# Nuclear spin relaxation below $T_c$: a chain of problems for your quadrupole resonance runs

Dear colleague,

The quantity to compare with your $^{115}$In or $^{69}$Ga quadrupole data is the ratio
$$\mathcal R(T)=\frac{T_{1n}}{T_{1s}},$$
the relaxation rate in the superconducting state divided by the normal-state rate at the same temperature. The seven problems below derive it and then turn it into recovery times for a model metal.

**Conventions.** The superconductor is a spin singlet with a real gap $\Delta>0$, isotropic until Problem 4. Energies $\xi$ are counted from the Fermi level, $E=\sqrt{\xi^2+\Delta^2}$, $f(E)=1/(e^{E/kT}+1)$ with $k$ Boltzmann's constant, and $x=\Delta/kT$. The nuclear transition has angular frequency $\omega$, with $\hbar\omega\ll kT$ and $\hbar\omega<2\Delta$. The normal density of states $N_0$ is constant near the Fermi level.

## Problem 1. The coherence factor

*The nucleus couples to the electron spin at its site by a contact interaction. Find the weight with which it scatters a quasiparticle from energy $E$ to $E'$.*

**Solution.** The term that flips the nuclear spin contains $\sum_{kk'}c^\dagger_{k'\downarrow}c_{k\uparrow}$, with the same amplitude for each pair $k,k'$. Insert
$$c_{k\uparrow}=u_k\gamma_{k\uparrow}+v_k\gamma^\dagger_{-k\downarrow},\qquad c_{-k\downarrow}=u_k\gamma_{-k\downarrow}-v_k\gamma^\dagger_{k\uparrow},$$
where $u_k^2=\tfrac12(1+\xi/E)$, $v_k^2=\tfrac12(1-\xi/E)$ and $u_kv_k=\Delta/2E$.

The pair $(k,k')$ contributes $u_ku_{k'}\,\gamma^\dagger_{k'\downarrow}\gamma_{k\uparrow}$. The pair $(-k',-k)$ contributes $-v_kv_{k'}\,\gamma_{k\uparrow}\gamma^\dagger_{k'\downarrow}=+v_kv_{k'}\,\gamma^\dagger_{k'\downarrow}\gamma_{k\uparrow}$. Both lead to the same final state, so their amplitudes add before squaring:
$$(u_ku_{k'}+v_kv_{k'})^2=\frac12\left(1+\frac{\xi\xi'+\Delta^2}{EE'}\right).$$
Each energy $E$ belongs to both signs of $\xi$. Averaging over the signs removes $\xi\xi'$ and leaves
$$C(E,E')=\frac12\left(1+\frac{\Delta^2}{EE'}\right).$$
Terms that create or destroy two quasiparticles need at least $2\Delta$, and $\hbar\omega<2\Delta$ excludes them.

## Problem 2. The rate as an integral

*Use the golden rule to write $\mathcal R$ as an integral over energy.*

**Solution.** Let the nucleus give up $\hbar\omega$, so that $E'=E+\hbar\omega$. Since $d\xi=E\,dE/\sqrt{E^2-\Delta^2}$, and each of the two $\xi$ integrals has two branches, the superconducting rate is proportional to
$$4\int_\Delta^\infty dE\,\frac{E}{\sqrt{E^2-\Delta^2}}\,\frac{E'}{\sqrt{E'^2-\Delta^2}}\;C(E,E')\,f(E)\,[1-f(E')].$$
In the normal state the same prefactor multiplies $\int_{-\infty}^{\infty}d\xi\,f(1-f)=kT$, for $\hbar\omega\ll kT$. Dividing,
$$\mathcal R=\frac{2}{kT}\int_\Delta^\infty dE\,\frac{EE'+\Delta^2}{\sqrt{E^2-\Delta^2}\sqrt{E'^2-\Delta^2}}\,f(E)[1-f(E')].\tag{1}$$
Because $f(1-f)/kT=-df/dE$, setting $\omega=0$ gives
$$\mathcal R=2\int_\Delta^\infty dE\,\frac{E^2+\Delta^2}{E^2-\Delta^2}\left(-\frac{df}{dE}\right).\tag{2}$$
For $\Delta=0$ this is $2f(0)=1$, as it must be. For $\Delta>0$ the integrand behaves as $1/(E-\Delta)$ at the gap edge, so (2) diverges logarithmically.

## Problem 3. The logarithm and what stands inside it

*Start the integral (2) at $\Delta+\delta$, with $\delta\ll\Delta$ and $\delta\ll kT$. Find $\mathcal R$ up to terms that vanish with $\delta$. Then take $\Delta\ll kT$ and $\Delta\gg kT$.*

**Solution.** Split the kernel as $1+2\Delta^2/(E^2-\Delta^2)$. The 1 integrates to $2f(\Delta)$. In the rest, put $E=\Delta+kT\,y$ and use
$$\frac{4x^2}{y(y+2x)}=2x\,\frac{d}{dy}\ln\frac{y}{y+2x},\qquad -kT\frac{df}{dE}=\frac14\operatorname{sech}^2\frac{x+y}{2}.$$
One integration by parts gives
$$\mathcal R=2f(\Delta)+\frac{\Delta}{2kT}\operatorname{sech}^2\!\frac{\Delta}{2kT}\;\left[\ln\frac{2\Delta}{\delta}-J(x)\right],\tag{3}$$
$$J(x)=\int_0^\infty dy\,\ln\!\left(1+\frac{2x}{y}\right)\frac{\operatorname{sech}^2\frac{x+y}{2}\,\tanh\frac{x+y}{2}}{\operatorname{sech}^2\frac x2}.$$
The bracket is $\ln(\Lambda/\delta)$ with the energy $\Lambda=2\Delta\,e^{-J(x)}$.

*Close to $T_c$.* For $x\to0$, $J\to0$ and $\Lambda\to2\Delta$. With $2f(\Delta)\simeq1-x/2$,
$$\mathcal R\simeq1+\frac{x}{2}\left[\ln\frac{2\Delta}{\delta}-1\right].\tag{4}$$
If $\delta/\Delta$ stays fixed and small, the bracket is positive, and relaxation speeds up relative to the normal state as the gap opens. The loss of thermally occupied states costs $x/2$. The piled-up states at the edge return more than that.

*Low temperature.* For $x\gg1$ the weight in $J$ becomes $e^{-y}$. Then $\int_0^\infty e^{-y}\ln y\,dy=-\gamma$, with $\gamma$ Euler's constant, and $\int_0^\infty e^{-y}\ln(2x+y)\,dy\simeq\ln2x+1/(2x)$. Hence $J\simeq\ln2x+\gamma+1/(2x)$, so $\Lambda\to e^{-\gamma}kT$, and
$$\mathcal R\simeq2e^{-\Delta/kT}\left[\frac{\Delta}{kT}\left(\ln\frac{kT}{\delta}-\gamma\right)+\frac12\right],\qquad\delta\ll kT\ll\Delta.\tag{5}$$
The exponential is the activated factor. The bracket multiplies it by a prefactor that depends on temperature.

## Problem 4. Two physical cutoffs

*Find the value of $\delta$ that represents (a) the nuclear frequency and (b) a uniform spread of gaps over the Fermi surface, of full width $w$ about the mean $\Delta$, with $\hbar\omega\ll w\ll\Delta,kT$.*

**Solution.** A sharp cutoff turns the edge integral $\int du/u$, taken up to some $Y$, into $\ln(Y/\delta)$. Each mechanism is matched to this form with $Y$ far above its own scale.

**(a)** Near the edge, with $u=E-\Delta$, the kernel in (1) is $\Delta/\sqrt{u(u+\hbar\omega)}$, whereas that in (2) is $\Delta/u$. Now
$$\int_0^Y\frac{du}{\sqrt{u(u+\hbar\omega)}}=2\operatorname{arsinh}\sqrt{\frac{Y}{\hbar\omega}}\;\to\;\ln\frac{4Y}{\hbar\omega},
\qquad\text{so}\quad \delta=\frac{\hbar\omega}{4}.$$

**(b)** The contact coupling connects all $k,k'$ equally, so the two factors of the kernel are averaged over the Fermi surface separately. The kernel becomes $\bar N^2+\bar M^2$, with
$$\bar N=\left\langle\frac{E}{\sqrt{E^2-\Delta_k^2}}\right\rangle,\qquad \bar M=\left\langle\frac{\Delta_k}{\sqrt{E^2-\Delta_k^2}}\right\rangle,$$
where states with $\Delta_k>E$ contribute zero. Let $s$ be the energy above the smallest gap in units of $w$. Near the edge both averages equal $\sqrt{2\Delta/w}\,\big[\sqrt s-\sqrt{s-1}\,\big]$, the second root being absent for $s<1$. In place of $\int du/u$ there now stands
$$4\int_0^1 s\,ds+4\int_1^S\left(\sqrt s-\sqrt{s-1}\right)^2ds .$$
The first term is 2. For the second, use
$$\int_1^S\sqrt{s^2-s}\,ds=\frac14\left[(2S-1)\sqrt{S^2-S}-\frac12\operatorname{arcosh}(2S-1)\right].$$
For large $S$ the second term tends to $\ln4S-\tfrac12$. The sum is $\ln4S+\tfrac32$ with $S=Y/w$, and therefore
$$\delta=\frac{w}{4}\,e^{-3/2}.\tag{6}$$
The frequency $\omega$ has dropped out of the result. Under the stated condition $\hbar\omega\ll w$, all your quadrupole transitions see the same electronic noise.

With $w=a\Delta$, equation (3) becomes
$$\mathcal R=2f(\Delta)+\frac x2\operatorname{sech}^2\!\frac x2\left[\ln\frac8a+\frac32-J(x)\right].\tag{7}$$

## Problem 5. From $\Delta/kT$ to temperature

*Equation (7) depends on $x=\Delta/kT$. Find the temperature that belongs to a given $x$.*

**Solution.** I take the mean gap from the isotropic weak-coupling BCS gap equation,
$$\frac{1}{N_0V}=\int_0^{\epsilon_c}\frac{d\xi}{E}\tanh\frac{E}{2kT},\qquad \epsilon_c\gg\Delta,kT,$$
with pairing strength $V$ and pairing cutoff $\epsilon_c$. Write $\tanh(E/2kT)=1-2f(E)$ and subtract the equation at $T=0$, where the gap is $\Delta_0$. The cutoff cancels:
$$\ln\frac{\Delta_0}{\Delta}=2G(x),\qquad G(x)=\int_0^\infty\frac{d\xi}{E}f(E)=\int_0^\infty\frac{d\theta}{1+e^{x\cosh\theta}},$$
with $\xi=\Delta\sinh\theta$. Since $kT=\Delta/x$ and the weak-coupling theory has $\Delta_0=\pi e^{-\gamma}kT_c$,
$$\frac{T}{T_c}=\frac{\pi e^{-\gamma}}{x}\,e^{-2G(x)}.\tag{8}$$
You choose $x$, and (7) and (8) return one point of the curve $\mathcal R(T)$.

## Problem 6. What a quadrupole recovery measures

*A nucleus of spin $I$ sits in an axial field gradient without applied magnetic field. The hyperfine field fluctuates isotropically, with the same strength at all transition frequencies. Find the recovery rates after a preparation that treats $m$ and $-m$ alike.*

**Solution.** Axial symmetry separates the populations from the coherences. For $\hbar\omega\ll kT$ the rates $m\to m+1$ and $m+1\to m$ are both $W(I-m)(I+m+1)$. The deviations $p_m$ from equilibrium obey
$$\frac{\dot p_m}{W}=(I-m)(I+m+1)(p_{m+1}-p_m)+(I+m)(I-m+1)(p_{m-1}-p_m).$$
Try a polynomial in $m$ with leading term $m^l$. The second difference multiplied by $-m^2$ gives $-l(l-1)m^l$. The remaining part, $-m(p_{m+1}-p_{m-1})$, gives $-2l\,m^l$. No higher power appears, so the matrix is triangular in this basis, and the modes decay at $l(l+1)W$ with $l=0,\dots,2I$.

For $I=\tfrac12$ the decay rate is $2W$, which fixes the convention $1/T_1=2W$. A preparation even in $m$ excites even $l$ alone:

- $I=\tfrac32$: one exponential, at rate $3/T_1$.
- $I=\tfrac92$: four exponentials, at rates $3/T_1$, $10/T_1$, $21/T_1$ and $36/T_1$.

Superconductivity changes $W$ and leaves the matrix alone. For equal preparation at equal temperature, the deviation from equilibrium, as a fraction of its initial value, therefore satisfies
$$D_s(t)=D_n(\mathcal R\,t).\tag{9}$$
The normal recovery curve, compressed in time by $\mathcal R$, is the superconducting one. This holds for either spin, whatever the mixture of exponentials.

## Problem 7. Recovery times for a model metal

*Apply the chain to zero-field quadrupole resonance in a metal of the indium or gallium kind. Find the relaxation peak, and extract the gap spread from one reading.*

**Solution.** No compiled data enter, so the numbers belong to a model metal and not to elemental In or Ga. I assume $T_c=$ 2 K, a relative gap spread $a=$ 0.05, a quadrupole frequency of 5 MHz, and $T_1=$ 0.1 s in the normal state at $T_c$. The nuclear spins are likewise assumed, $\tfrac32$ for one version of the model and $\tfrac92$ for the other.

*Check of the premise.* At the smallest gap used below, the quadrupole quantum divided by the gap spread is 0.0049. The spread therefore sets the cutoff, and (7) applies.

*Rates.* By Problem 2 the normal rate is proportional to $T$, so
$$\frac{1}{T_{1s}(T)}=\mathcal R(T)\,\frac{T}{T_c}\,\frac{1}{T_{1n}(T_c)}.$$
The last column is $T_{1s}/3$: the single time constant for $I=\tfrac32$ and the slowest of the four for $I=\tfrac92$.

| $\Delta/kT$ | $T$ (K) | $\mathcal R$ | $1/T_{1s}$ (1/s) | $T_{1s}/3$ (ms) |
|---|---|---|---|---|
| 0.5 | 1.95 | 2.13 | 20.7 | 16.1 |
| 1 | 1.81 | 2.62 | 23.7 | 14.1 |
| 2 | 1.43 | 2.15 | 15.4 | 21.6 |
| 4 | 0.863 | 0.577 | 2.49 | 134 |

Both $\mathcal R$ and the rate $1/T_{1s}$ are larger in the second row than in the first and the third. Each is continuous in $T$, so each has a maximum between 1.43 K and 1.95 K. This is the Hebel–Slichter peak of the model. In the last row $\mathcal R$ is below 1, and the nuclei relax more slowly than in the normal state at that temperature.

A narrower gap spread gives a larger $\mathcal R$ than a broader one at the same $\Delta/kT$, and the difference is greater near the peak than at either end of the range. The curves show equation (7) against $\Delta/kT$, each at a fixed relative spread $a$; the middle one has the model's $a=$ 0.05. All three rise above the normal-state value 1, pass through a maximum and fall below 1 on cooling.

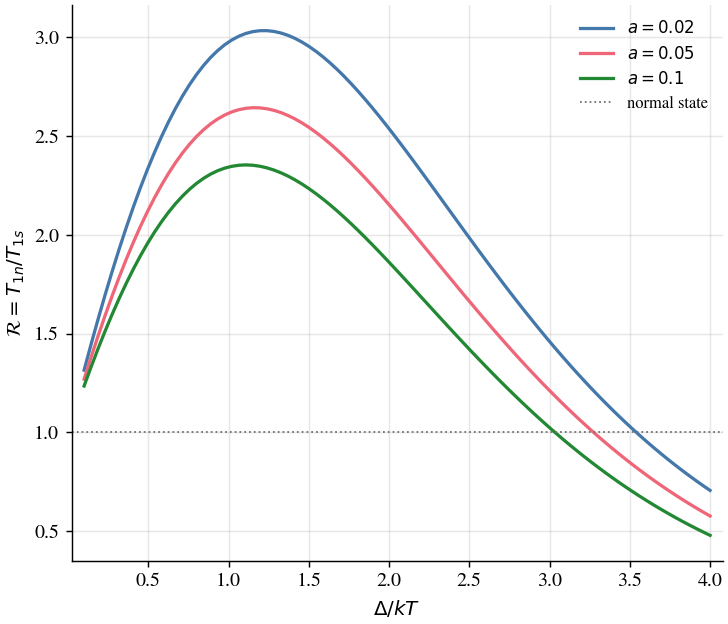

*Check of the cutoff formula.* Integrating $\bar N^2+\bar M^2$ directly over the assumed gap distribution, without the edge approximation, gives $\mathcal R=$ 2.62 in the second row and 0.577 in the last. Equation (7) gives 2.62 and 0.577.

*From a reading to the gap spread.* Suppose you compress the normal recovery curve onto the superconducting one at $T=$ 1.81 K, where $\Delta/kT=$ 1, and the factor is $\mathcal R=$ 2.5. Solving (7) for the spread,
$$a=8\exp\left[\frac32-J(x)-\frac{\mathcal R-2f(\Delta)}{\frac x2\operatorname{sech}^2\frac x2}\right],$$
gives $a=$ 0.0672. The spread stands inside a logarithm, so an error $d\mathcal R$ in your compression factor changes $a$ by the relative amount
$$\frac{da}{a}=-\frac{d\mathcal R}{\frac x2\operatorname{sech}^2\frac x2}.$$
At this temperature, an error of 0.05 in $\mathcal R$ shifts $a$ by about 13 percent.